# Static density response, its restricted inverse and the chain rule for kernels

## Statement

**Conventions.** $N$ electrons move in a periodic box of volume $\Omega$ with external potential energy $v(\mathbf r)$. The symbol $e^2$ stands for the squared elementary charge divided by $4\pi\varepsilon_0$. The interaction $w$ is the periodic form of $e^2/|\mathbf r-\mathbf r'|$, with Fourier components $w(q)=4\pi e^2/q^2$ for $q\neq0$; a neutralising background removes the component $q=0$. Changes of potential are real, static and square-integrable. A kernel acts as $(Au)(\mathbf r)=\int A(\mathbf r,\mathbf r')u(\mathbf r')\,d\mathbf r'$, and a product of kernels includes an integral over the intermediate point. The projector onto functions of zero mean is

$$P(\mathbf r,\mathbf r')=\delta(\mathbf r-\mathbf r')-\frac1\Omega .$$

**Premises.**

1. The ground state $|0\rangle$ is nondegenerate and lies a finite energy below the excited states $|m\rangle$. Its probability density in configuration space is nonzero almost everywhere.
2. For $v$ and neighbouring potentials, the ground-state density $n$ is also that of a noninteracting Kohn–Sham system that satisfies premise 1, with potential $v_s=v+wn+v_{xc}[n]$.
3. The kernel $f_{xc}(\mathbf r,\mathbf r')=\delta v_{xc}(\mathbf r)/\delta n(\mathbf r')$ exists. We abbreviate $f_{Hxc}=w+f_{xc}$.

**Results.** With the density operator $\hat n(\mathbf r)=\sum_i\delta(\mathbf r-\mathbf r_i)$,

$$\frac{\delta E_0}{\delta v(\mathbf r)}=n(\mathbf r),\tag{1}$$

$$\chi(\mathbf r,\mathbf r')\equiv\frac{\delta n(\mathbf r)}{\delta v(\mathbf r')}=2\,\mathrm{Re}\sum_{m\neq0}\frac{\langle0|\hat n(\mathbf r)|m\rangle\langle m|\hat n(\mathbf r')|0\rangle}{E_0-E_m}.\tag{2}$$

The response $\chi$ is symmetric and negative semidefinite, and its null space consists of the constants. It has a restricted inverse, defined on its range, which is dense among the zero-mean functions:

$$\int\chi^{-1}(\mathbf r,\mathbf r'')\,\chi(\mathbf r'',\mathbf r')\,d\mathbf r''=P(\mathbf r,\mathbf r').\tag{3}$$

The Kohn–Sham response $\chi_s=\delta n/\delta v_s$ has the same properties. On density changes in the range of $\chi$,

$$Pf_{xc}P=\chi_s^{-1}-\chi^{-1}-w.\tag{4}$$

**Homogeneous medium.** If the kernels depend on $|\mathbf r-\mathbf r'|$ alone, their products become products of Fourier transforms. The dielectric function is then defined by $\delta v+w\,\delta n=\delta v/\epsilon(q)$, so that

$$\frac1{\epsilon(q)}=1+w(q)\chi(q).\tag{5}$$

In the long-wavelength limit the box is made infinite before $q\to0$ is taken.

## A wrong attempt

**This attempt is wrong, and so is its result (W3).** Its equations carry the letter W.

The density depends on $v$ through $v_s$. The attempt copies the chain rule for functions of one variable and writes, in atomic units, "$\delta n(\mathbf r)/\delta v(\mathbf r')$ equals $\delta n(\mathbf r)/\delta v_s(\mathbf r)$ times $\delta v_s(\mathbf r)/\delta v(\mathbf r')$". It takes the first factor to be the coincident value $\chi_s(\mathbf r,\mathbf r)$, supposed finite and nonzero, and hence negative by (2). With units restored this reads

$$\chi(\mathbf r,\mathbf r')=\kappa(\mathbf r)\,\frac{\delta v_s(\mathbf r)}{\delta v(\mathbf r')},\qquad\kappa(\mathbf r)=V_0\,\chi_s(\mathbf r,\mathbf r),\tag{W1}$$

where $V_0=a_0^3$ is the atomic unit of volume and $a_0$ the Bohr radius. Differentiating $v_s=v+wn+v_{xc}$ gives the second factor, and so

$$\chi(\mathbf r,\mathbf r')=\kappa(\mathbf r)\left[\delta(\mathbf r-\mathbf r')+\int f_{Hxc}(\mathbf r,\mathbf r'')\,\chi(\mathbf r'',\mathbf r')\,d\mathbf r''\right].\tag{W2}$$

Acting on a zero-mean $\delta v$, this says $\delta n/\kappa=\delta v+f_{Hxc}\,\delta n$. Substituting $\delta v=\chi^{-1}\delta n$ yields, between zero-mean functions, the wrong kernel

$$f_{xc}^{\mathrm W}(\mathbf r,\mathbf r')=\frac{\delta(\mathbf r-\mathbf r')}{\kappa(\mathbf r)}-\chi^{-1}(\mathbf r,\mathbf r')-w(\mathbf r,\mathbf r').\tag{W3}$$

## The symptom

**A constant potential moves the density.** Adding a constant to $v$ shifts every level equally and leaves the states unchanged, so $\int\chi(\mathbf r,\mathbf r')\,d\mathbf r'=0$. Integrate (W2) over $\mathbf r'$. The left side and the term with $f_{Hxc}$ vanish, while the delta function leaves

$$0=\kappa(\mathbf r).$$

This contradicts $\kappa<0$. No response that annihilates constants can satisfy (W2).

**The unit of length enters the answer.** The kernels $\chi$ and $\chi_s$ have the dimension of inverse energy times inverse volume squared, and $\delta v_s(\mathbf r)/\delta v(\mathbf r')$ is an inverse volume. The two sides of (W1) therefore match because of the factor $V_0$, which atomic units conceal. The same attempt made in another unit of length would give another $\kappa$ and another kernel.

**An insulator screens completely.** In a homogeneous medium (W2) gives, for $q\ne0$,

$$\chi^{\mathrm W}(q)=\frac{\kappa}{1-\kappa\,[w(q)+f_{xc}(q)]}.$$

If $q^2f_{xc}(q)\to0$, then $w\chi^{\mathrm W}\to-1$ as $q\to0$, for every negative $\kappa$. By (5), $1/\epsilon(q)\to0$: the attempt cannot produce a finite dielectric constant with such a kernel.

## The faulty line

The fault lies in (W1); the later lines follow from it. The density at $\mathbf r$ depends on $v_s$ at every point $\mathbf r''$, and the chain rule adds all these contributions:

$$\chi(\mathbf r,\mathbf r')=\int\frac{\delta n(\mathbf r)}{\delta v_s(\mathbf r'')}\,\frac{\delta v_s(\mathbf r'')}{\delta v(\mathbf r')}\,d\mathbf r''.\tag{6}$$

Line (W1) omits this integral and sets $\mathbf r''=\mathbf r$. The volume $V_0$ stands in for the lost $d\mathbf r''$.

The omission destroys a cancellation. Since $\int\chi_s(\mathbf r,\mathbf r'')\,d\mathbf r''=0$, the negative values of $\chi_s$ near $\mathbf r''=\mathbf r$ are balanced by positive values elsewhere. For a homogeneous kernel $\chi_s(s)$, with $s=|\mathbf r-\mathbf r''|$ and an absolutely convergent second moment,

$$\chi_s(q)=\int\chi_s(s)\,\frac{\sin qs}{qs}\,d^3s=-\frac{q^2}{6}\int s^2\chi_s(s)\,d^3s+o(q^2).\tag{7}$$

The term of order $q^0$ is absent, so $w(q)\chi_s(q)$ has a finite limit. Line (W1) replaces $\chi_s(q)$ by the constant $\kappa$, and $w(q)\kappa$ diverges as $1/q^2$.

## The mended derivation

### Energy and response

A change $\delta v=u$ adds the operator $\hat U=\int u(\mathbf r)\hat n(\mathbf r)\,d\mathbf r=\sum_iu(\mathbf r_i)$ to the Hamiltonian. Under premise 1, first-order perturbation theory gives

$$\delta E_0=\langle0|\hat U|0\rangle=\int n(\mathbf r)u(\mathbf r)\,d\mathbf r,\qquad|\delta0\rangle=\sum_{m\neq0}|m\rangle\frac{\langle m|\hat U|0\rangle}{E_0-E_m}.$$

The first relation is (1). Inserting the second into $\delta n(\mathbf r)=2\,\mathrm{Re}\,\langle0|\hat n(\mathbf r)|\delta0\rangle$ and reading off the coefficient of $u(\mathbf r')$ gives (2).

### Symmetry, sign and null space

Because $\hat n$ is Hermitian, exchanging $\mathbf r$ and $\mathbf r'$ turns each term of (2) into its complex conjugate. The real part is unchanged, so $\chi$ is symmetric. Its quadratic form is

$$\iint u(\mathbf r)\chi(\mathbf r,\mathbf r')u(\mathbf r')\,d\mathbf r\,d\mathbf r'=-2\sum_{m\neq0}\frac{|\langle m|\hat U|0\rangle|^2}{E_m-E_0}\le0.\tag{8}$$

For constant $u$ the operator $\hat U$ is a multiple of the identity. All $\langle m|\hat U|0\rangle$ with $m\ne0$ then vanish, and $\chi u=0$.

Conversely, let $\chi u=0$. Every term of (8) must vanish, so $\hat U|0\rangle$ is proportional to $|0\rangle$. The ground state is nonzero almost everywhere, so $\sum_iu(\mathbf r_i)$ is constant almost everywhere. Varying one coordinate with the others fixed shows that $u$ is constant.

### The restricted inverse

It follows that $\chi$ is one-to-one on zero-mean functions. For a symmetric operator, the functions orthogonal to the range are those of the null space, here the constants. Every density change therefore has zero mean, and the range is dense among the zero-mean functions.

Define $\chi^{-1}\delta n$ as the unique zero-mean potential that produces $\delta n$. Then $\chi^{-1}\chi u$ is $u$ minus its mean, which is (3). Premise 2 allows the same argument for the Kohn–Sham system, and gives $\chi_s^{-1}\chi_s=P$.

### The chain rule

By premises 2 and 3,

$$\frac{\delta v_s(\mathbf r'')}{\delta v(\mathbf r')}=\delta(\mathbf r''-\mathbf r')+\int f_{Hxc}(\mathbf r'',\mathbf r''')\,\chi(\mathbf r''',\mathbf r')\,d\mathbf r'''.$$

Inserting this into (6) gives the Dyson equation

$$\chi=\chi_s+\chi_s\,f_{Hxc}\,\chi,\tag{9}$$

whose last term contains two integrals over intermediate points. Both sides annihilate constants, and no extra volume is needed.

Let (9) act on $u$, put $\delta n=\chi u$, and apply $\chi_s^{-1}$ from the left:

$$\chi_s^{-1}\delta n=Pu+Pf_{Hxc}\,\delta n.$$

Now $Pu=\chi^{-1}\delta n$ by (3), and $\delta n=P\,\delta n$. Also $PwP=w$, because $w$ has no component at $q=0$. These substitutions give (4). Terms of the form $a(\mathbf r)+a(\mathbf r')$ are annihilated by the two projectors, so (4) leaves them undetermined in $f_{xc}$.

Subtracting (4) from (W3) isolates the error. Between zero-mean functions,

$$f_{xc}^{\mathrm W}-f_{xc}=\frac{\delta(\mathbf r-\mathbf r')}{\kappa(\mathbf r)}-\chi_s^{-1}(\mathbf r,\mathbf r').\tag{10}$$

The attempt has put the reciprocal of a diagonal element in the place of an operator inverse.

## Size of the error for silicon at long wavelengths

### Model

The static dielectric constant of silicon at 300 K is $\epsilon_{\mathrm L}=$ 11.7 (compiled value, Ioffe Institute). We represent the solid by a homogeneous, isotropic model that attributes this screening to the electrons at fixed nuclei. The model has the assumed kernel $f_{xc}=0$ and the assumed Kohn–Sham response

$$\chi_s(q)=-\frac{\epsilon_{\mathrm L}-1}{4\pi e^2}\,q^2e^{-q^2\ell^2},\tag{11}$$

with an assumed range $\ell=$ 0.1 nm. The results below belong to this model. Equations (9) and (5) give

$$\chi(q)=\frac{\chi_s(q)}{1-w(q)\chi_s(q)},\qquad\epsilon(q)=1+(\epsilon_{\mathrm L}-1)e^{-q^2\ell^2},\tag{12}$$

so $\epsilon(q)\to\epsilon_{\mathrm L}$ as required. In real space (11) is proportional to the Laplacian of a Gaussian:

$$\chi_s(s)=\frac{\epsilon_{\mathrm L}-1}{4\pi e^2}\;\frac{s^2-6\ell^2}{4\ell^4}\;\frac{e^{-s^2/4\ell^2}}{(4\pi\ell^2)^{3/2}}.$$

Its negative core, $s<\sqrt6\,\ell$, and its positive outer part integrate to zero together. The attempt keeps the value at $s=0$, which defines a wave number $q_\kappa$:

$$\kappa=-\frac{3V_0(\epsilon_{\mathrm L}-1)}{64\pi^{5/2}e^2\ell^5},\qquad q_\kappa^2\equiv-4\pi e^2\kappa=\frac{3V_0(\epsilon_{\mathrm L}-1)}{16\pi^{3/2}\ell^5}.$$

With $V_0=a_0^3$, $q_\kappa=$ 2.31 nm⁻¹.

### Error in the screening

Solving (W2) with the model's $f_{xc}=0$ and using (5) gives

$$\epsilon^{\mathrm W}(q)=1+\frac{q_\kappa^2}{q^2}.\tag{13}$$

As $q\to0$, the induced density should cancel the fraction $1-1/\epsilon_{\mathrm L}$ of an applied potential, or 91.5 %. The attempt cancels all of it. Its induced density is too large by the factor $\epsilon_{\mathrm L}/(\epsilon_{\mathrm L}-1)=$ 1.093, and the remaining 8.55 % of the potential is lost.

The dielectric function of the model is plotted against the wavelength $2\pi/q$, from the correct equation (12) and from the wrong equation (13), with $\epsilon_{\mathrm L}=$ 11.7, $\ell=$ 0.1 nm and $V_0=a_0^3$. The correct curve levels off at $\epsilon_{\mathrm L}$. The wrong curve crosses it near 8.9 nm and keeps rising, because $\epsilon^{\mathrm W}-1$ grows as the square of the wavelength.

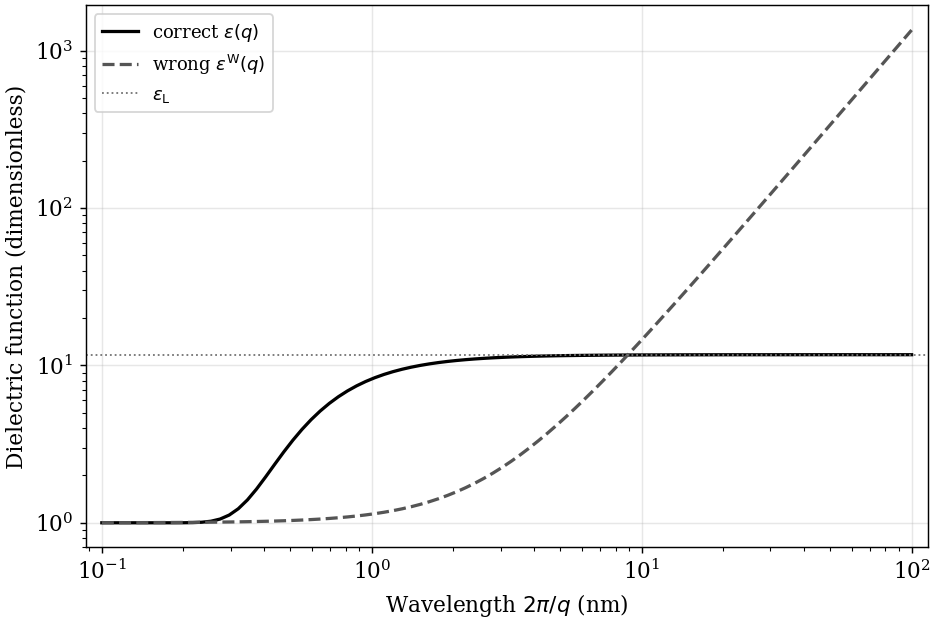

### Error in the kernel

Given the correct $\chi$ of (12), equation (4) returns $f_{xc}=0$. Equation (W3) returns instead, by (10),

$$\frac{f_{xc}^{\mathrm W}(q)}{w(q)}=\frac{e^{q^2\ell^2}}{\epsilon_{\mathrm L}-1}-\frac{q^2}{q_\kappa^2}\;\longrightarrow\;\frac1{\epsilon_{\mathrm L}-1}\qquad(q\to0).\tag{14}$$

| Wavelength $2\pi/q$ (nm) | Correct $\epsilon(q)$ | Wrong $\epsilon^{\mathrm W}(q)$ | Wrong $f_{xc}^{\mathrm W}/w$ (correct value 0) |
|---|---|---|---|
| 20 | 11.69 | 55.1 | 0.0751 |
| 100 | 11.70 | 1350 | 0.0927 |
| 1000 | 11.70 | 1.35 × 10⁵ | 0.0935 |
| $\infty$ | 11.7 | $\infty$ | 0.0935 |

The limit in (14) contains neither $\ell$ nor $V_0$, so no finite choice of the inserted volume repairs the attempt. The spurious $1/q^2$ term is the Fourier transform of a repulsion $e^2/[(\epsilon_{\mathrm L}-1)s]$, which is 9.35 % of the bare Coulomb interaction. At $s=$ 10 nm it amounts to 13.5 meV, more than the screened Coulomb energy $e^2/(\epsilon_{\mathrm L}s)=$ 12.3 meV.

Finally, insert the wrong kernel into the correct Dyson equation (9), and call the resulting response $\chi'$. For $q\to0$,

$$\frac1{w\chi'}=\frac1{w\chi_s}-1-\frac{f_{xc}^{\mathrm W}}{w}\;\longrightarrow\;-\frac1{\epsilon_{\mathrm L}-1}-1-\frac1{\epsilon_{\mathrm L}-1}=-\frac{\epsilon_{\mathrm L}+1}{\epsilon_{\mathrm L}-1}.$$

Equation (5) then gives the dielectric constant

$$\epsilon'=\frac{\epsilon_{\mathrm L}+1}{2}.\tag{15}$$

The wrong kernel thus yields 6.35 in place of the 11.7 from which it was extracted, a value too low by 45.7 %.